# Does the potential drop across a nanosheet raise or lower the current in the $q^2+q$ formula?

I am working through the long-channel current of an undoped nanosheet with a gate above and a gate below. The charge relation I start from is

$$V_g-V_t-V=\frac{Q}{C}+U_T\ln\frac{Q}{2CU_T},\qquad U_T=\frac{k_BT}{e},$$

and with $q=Q/(2CU_T)$ it leads to

$$I=2\mu C\frac{W}{L}U_T^2\left[(q_s^2+q_s)-(q_d^2+q_d)\right].$$

As far as I can tell, this treats the electrostatic potential as constant from the top face of the sheet to the bottom face. My sheet is 5 nm thick and I bias it at a gate overdrive $V_g-V_t$ of 0.3 V, so I tried to put the potential drop back in. The coefficient of $q^2$ then came out *larger* than 1. That seems to say that a poorer grip of the gate on the charge gives more current.

Where exactly does the flat potential enter, what is the first correction without it, and how big is that correction for my sheet?

---

## Answer

The drop lowers the current. Your larger coefficient is correct, but it multiplies a smaller charge, and the loss of charge counts twice as much as the gain in the coefficient. At fixed terminal voltages the net first-order change is

$$q^2+q\;\longrightarrow\;q^2+q-\frac{\lambda}{3}q^2,\qquad \lambda=\frac{Ct}{4\varepsilon_s},$$

at each end of the channel, where $q$ on the right is the charge from your original relation. For the model sheet worked out below, this first correction takes 23.1 % off the saturation current. The complete solution of the same electrostatic model takes off 13.5 %.

### Conventions and premises

- $Q$ is the magnitude of the electron charge per unit area of the sheet, integrated over its thickness $t$. $C$ is the capacitance per area of both gate insulators together.
- $V$ is the electron quasi-Fermi potential. It is 0 at the source and $V_d$ at the drain, and it is constant across the thickness. The current $I$ is counted positive from drain to source.
- The body is undoped, wide and symmetric, with permittivity $\varepsilon_s$. Electrons obey Boltzmann statistics with local density $n_i e^{(\psi-V)/U_T}$, where $\psi$ is the electrostatic potential. Holes and size quantization are left out.
- The channel is long enough that Poisson's equation can be solved across the thickness alone. The mobility $\mu$ is constant.

All of these stay in force. The one assumption to be dropped is that $\psi$ is flat across the sheet.

### Where the flat potential enters

Two equations produce your charge relation. The first is Gauss's law for the two insulators, which involves the potential $\psi_s$ at the *surfaces* of the sheet:

$$Q=C\,(V_g-\phi-\psi_s).$$

Here $\phi$ is the constant offset set by the gate work function. The second equation counts electrons, and it involves the potential *everywhere* in the sheet:

$$Q=e n_i\int_{-t/2}^{t/2}e^{(\psi(y)-V)/U_T}\,dy .$$

If $\psi(y)=\psi_s$ for all $y$, the integral is simply $t\,e^{(\psi_s-V)/U_T}$. Then $\psi_s=V+U_T\ln[Q/(en_it)]$, and Gauss's law becomes

$$V_g-\phi-V=\frac{Q}{C}+U_T\ln\frac{Q}{en_it}.$$

With $V_t=\phi+U_T\ln[2CU_T/(en_it)]$ this is your starting equation. So the assumption enters in one place, the replacement of $\psi(y)$ by $\psi_s$ under the integral.

The current follows from $I=\mu WQ\,dV/dx$. In normalized form, with $u=(V_g-V_t-V)/U_T$, the charge relation reads

$$u=2q+\ln q .$$

Integrating along the channel gives

$$I=2\mu C\frac{W}{L}U_T^2\,\left[F(u_s)-F(u_d)\right],\qquad F(u)=\int_{-\infty}^{u}q\,du' .$$

For the flat potential, $du=(2+1/q)\,dq$, hence $F=\int_0^q(2q'+1)\,dq'=q^2+q$. The expression for $I$ in terms of $F$ does not use the flat potential. It survives unchanged, and only the function $q(u)$ has to be corrected.

### The first correction to the charge relation

To lowest order the electrons are spread evenly, with charge density $Q/t$ in magnitude. Poisson's equation $\psi''=Q/(\varepsilon_st)$, with zero field at the midplane, then gives a parabola:

$$\psi(y)=\psi(0)+\frac{Q\,y^2}{2\varepsilon_st}.$$

The surface lies above the midplane by

$$\psi_s-\psi(0)=\frac{Qt}{8\varepsilon_s}=\lambda q\,U_T .$$

This gives $\lambda q$ a direct meaning. It is the lowest-order drop from surface to midplane, in units of the thermal voltage, and the expansion is one in powers of $\lambda q$.

To first order in the drop, the logarithm of the averaged exponential equals the average of the exponent. The electron count therefore fixes the *mean* potential $\bar\psi$:

$$\bar\psi=V+U_T\ln\frac{Q}{en_it}.$$

The mean of $y^2$ over the sheet is $t^2/12$, so

$$\psi_s-\bar\psi=\frac{Qt}{8\varepsilon_s}-\frac{Qt}{24\varepsilon_s}=\frac{Qt}{12\varepsilon_s}.$$

Gauss's law needs $\psi_s$, so this difference is added to the charge relation:

$$V_g-V_t-V=Q\left(\frac1C+\frac{t}{12\varepsilon_s}\right)+U_T\ln\frac{Q}{2CU_T}.$$

The sheet acts as an extra capacitance $12\varepsilon_s/t$ in series with the insulators. Since $Ct/(12\varepsilon_s)=\lambda/3$, the normalized form is

$$u=2\left(1+\frac{\lambda}{3}\right)q+\ln q .$$

### Why the current falls

Now repeat the integral with the new $du$:

$$F=\int q\,du=\left(1+\frac{\lambda}{3}\right)q^2+q .$$

This is the enlarged coefficient you found. But the voltages are what you hold fixed, not $q$. Write the new charge as $q+\delta q$, with $q$ the solution for $\lambda=0$ at the same $u$. To first order,

$$\left(2+\frac1q\right)\delta q+\frac{2\lambda}{3}q=0
\quad\Rightarrow\quad
\delta q=-\frac{2\lambda}{3}\,\frac{q^2}{2q+1}.$$

Two pieces then change $F$:

$$\delta F=\underbrace{\frac{\lambda}{3}q^2}_{\text{larger coefficient}}+\underbrace{(2q+1)\,\delta q}_{\text{less charge}}
=\frac{\lambda}{3}q^2-\frac{2\lambda}{3}q^2=-\frac{\lambda}{3}q^2 .$$

The corrected current at fixed terminal voltages is therefore

$$I\simeq2\mu C\frac{W}{L}U_T^2\left[(q_s^2+q_s)-(q_d^2+q_d)-\frac{\lambda}{3}\left(q_s^2-q_d^2\right)\right].$$

Two limits are useful.

- **Saturation.** For $V_d\to\infty$ the drain charge $q_d$ goes to zero, and the relative change is $-\dfrac{\lambda}{3}\dfrac{q_s}{q_s+1}$.
- **Small drain voltage.** The current is proportional to $q_sV_d$, and the relative change is $\dfrac{\delta q_s}{q_s}=-\dfrac{2\lambda}{3}\dfrac{q_s}{2q_s+1}$.

Both vanish in weak inversion, where $q_s\to0$.

If you would rather keep your original formula, you can. Define $C'$ by $1/C'=1/C+t/(12\varepsilon_s)$, set $q'=Q/(2C'U_T)$, and use the threshold

$$V_t'=V_t+U_T\ln\frac{C'}{C}.$$

The charge relation and the current then have exactly the form in your question, with primes on $C$, $q$ and $V_t$. Expanded to first order in $\lambda$, this version agrees with the result above.

### Numbers for your sheet

You gave the thickness and the overdrive. For the rest I use a model sheet with these assumed parameters: temperature 300 K, relative permittivity 12 for the body, and on each face an insulator 1 nm thick with relative permittivity 4. The percentages below belong to this model.

1. The thermal voltage is 25.9 mV. The two insulators together give $C$ = 7.08 µF/cm².
2. The thickness parameter $\lambda=Ct/(4\varepsilon_s)$ is 0.833.
3. At the source, $u_s$ = 11.6. Solving $2q+\ln q=u_s$ gives $q_s$ = 5.00.
4. The lowest-order drop from surface to midplane is $\lambda q_sU_T$ = 108 mV.
5. The first correction to the saturation current is −23.1 %. At small drain voltage it is −25.3 %.

Step 4 is a warning. The expansion assumed a drop small compared with $U_T$, and here $\lambda q_s$ = 4.16, which is larger than 1. The first correction has to be checked against the complete solution.

### Checking against the complete solution

Poisson's equation with the Boltzmann density can be solved in closed form. With a parameter $\beta$ between 0 and $\pi/2$,

$$\psi(y)=\psi(0)-2U_T\ln\cos\frac{2\beta y}{t},\qquad
en_i\,e^{(\psi(0)-V)/U_T}=\frac{8\varepsilon_sU_T\beta^2}{t^2}.$$

Differentiating twice confirms it, because both sides of Poisson's equation equal $(8U_T\beta^2/t^2)/\cos^2(2\beta y/t)$. Integrating the charge over the thickness gives $Q=8\varepsilon_sU_T\,\beta\tan\beta/t$, or

$$\lambda q=\beta\tan\beta .$$

Inserting $\psi_s$ into Gauss's law gives the charge relation without any expansion in the drop:

$$u=2q+\ln q+g,\qquad g=\ln\frac{2\beta}{\sin2\beta}.$$

For small $\lambda q$,

$$g=\frac23\lambda q-\frac{2}{15}(\lambda q)^2+\dots$$

The first term is the series capacitance found above. The second has the opposite sign, and its size relative to the first is $\lambda q/5$.

The current function also closes. From $\lambda q=\beta\tan\beta$ and the derivative of $g$,

$$\lambda q\,\frac{dg}{d\beta}=\tan\beta-\beta+\beta\tan^2\beta=\frac{d}{d\beta}\left(\beta\tan\beta-\beta^2\right).$$

Hence $\int q\,dg=q-\beta^2/\lambda$, and

$$F=q^2+2q-\frac{\beta^2}{\lambda}.$$

For small $\lambda q$ one has $\beta^2=\lambda q-(\lambda q)^2/3+\dots$, which brings back $F=(1+\lambda/3)q^2+q$.

The table lists the reduction of the saturation current relative to the flat-potential formula at the same overdrive. "First order" is $\lambda q_s/[3(q_s+1)]$. "Series $C'$" solves the relation with the extra capacitance without expanding further in $\lambda$. "Complete" uses $\beta$. The two lower overdrives show how the three versions come together.

| Overdrive (V) | $\lambda q_s$, flat potential | First order (%) | Series $C'$ (%) | Complete (%) |
|---|---|---|---|---|
| 0 | 0.355 | 8.30 | 7.38 | 7.11 |
| 0.1 | 1.40 | 17.4 | 14.4 | 12.7 |
| 0.3 | 4.16 | 23.1 | 18.5 | 13.5 |

At your overdrive the first correction has the right sign but overstates the reduction. The series-capacitance version lies between it and the complete result. At small drain voltage the complete reduction is 12.7 %, against 25.3 % to first order.

The series-capacitance version keeps the first term of $g$, which was derived for evenly spread electrons. In the complete solution their density at the surface exceeds that at the midplane by the factor $1/\cos^2\beta$, which is 9.58 at the source end. Charge close to the gates needs less potential drop inside the sheet. The complete drop from surface to midplane is 58.4 mV, below the lowest-order value in step 4.

The same solution shows what happens at still higher overdrive. As $\beta\to\pi/2$, $\sin2\beta$ approaches $2/\tan\beta$, so $g$ approaches $\ln(\beta\tan\beta)=\ln(\lambda q)$. The extra voltage grows logarithmically with charge instead of linearly, and its share of $u$ goes to zero. The relative current reduction then goes to zero as well, whereas the first-order formula would settle at $\lambda/3$.

This change from linear to logarithmic growth of the extra voltage shows in the reduction of the saturation current, plotted against the gate overdrive for the model sheet at 300 K, with 5 nm body thickness, 1 nm insulators and relative permittivities of 12 and 4 for body and insulators. The three versions lie close together at the lowest overdrives and then separate. The first-order and series-capacitance curves keep rising over the plotted range, while the complete curve passes through a maximum and falls.

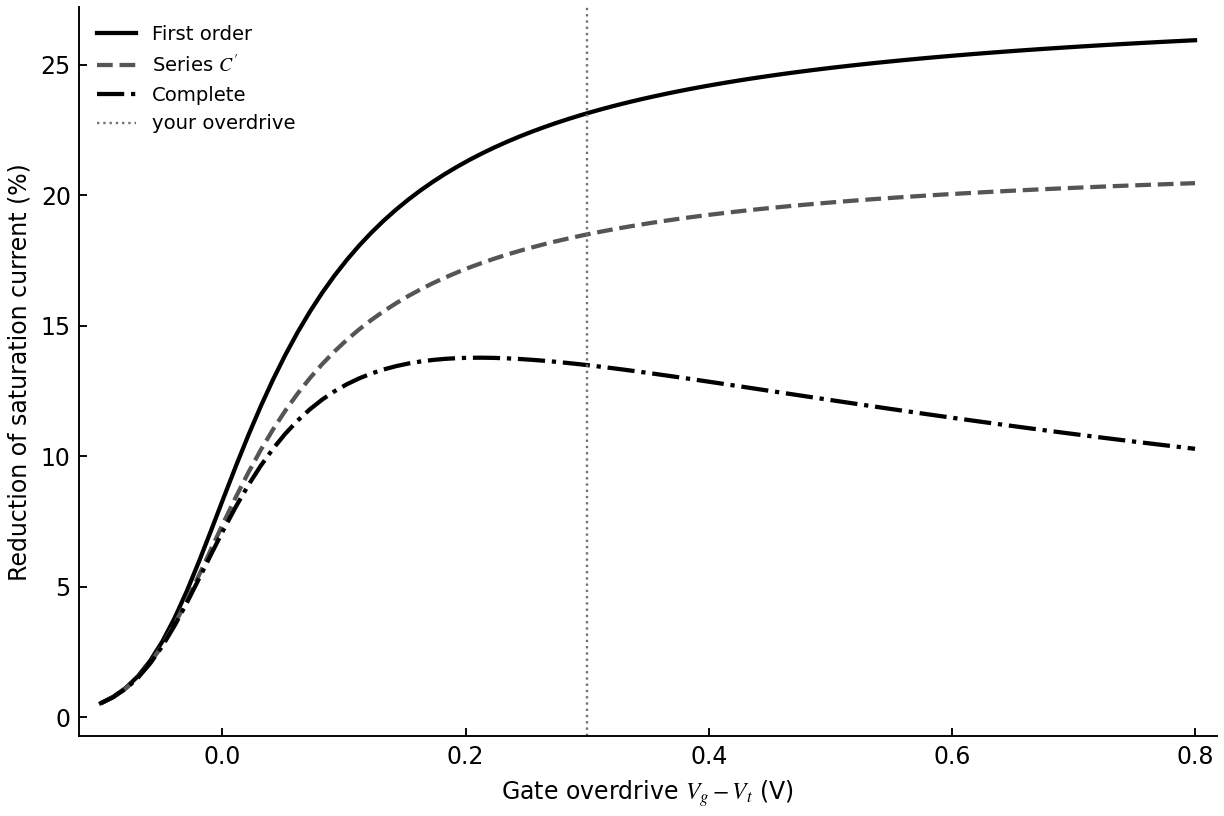

So for your bias, use the first correction to see the sign, and take the size from

$$I=2\mu C\frac{W}{L}U_T^2\left[q^2+2q-\frac{\beta^2}{\lambda}\right]_{d}^{s},\qquad \beta\tan\beta=\lambda q,$$

where the bracket is its source value minus its drain value. In the model sheet, that puts the saturation current 13.5 % below the flat-potential formula.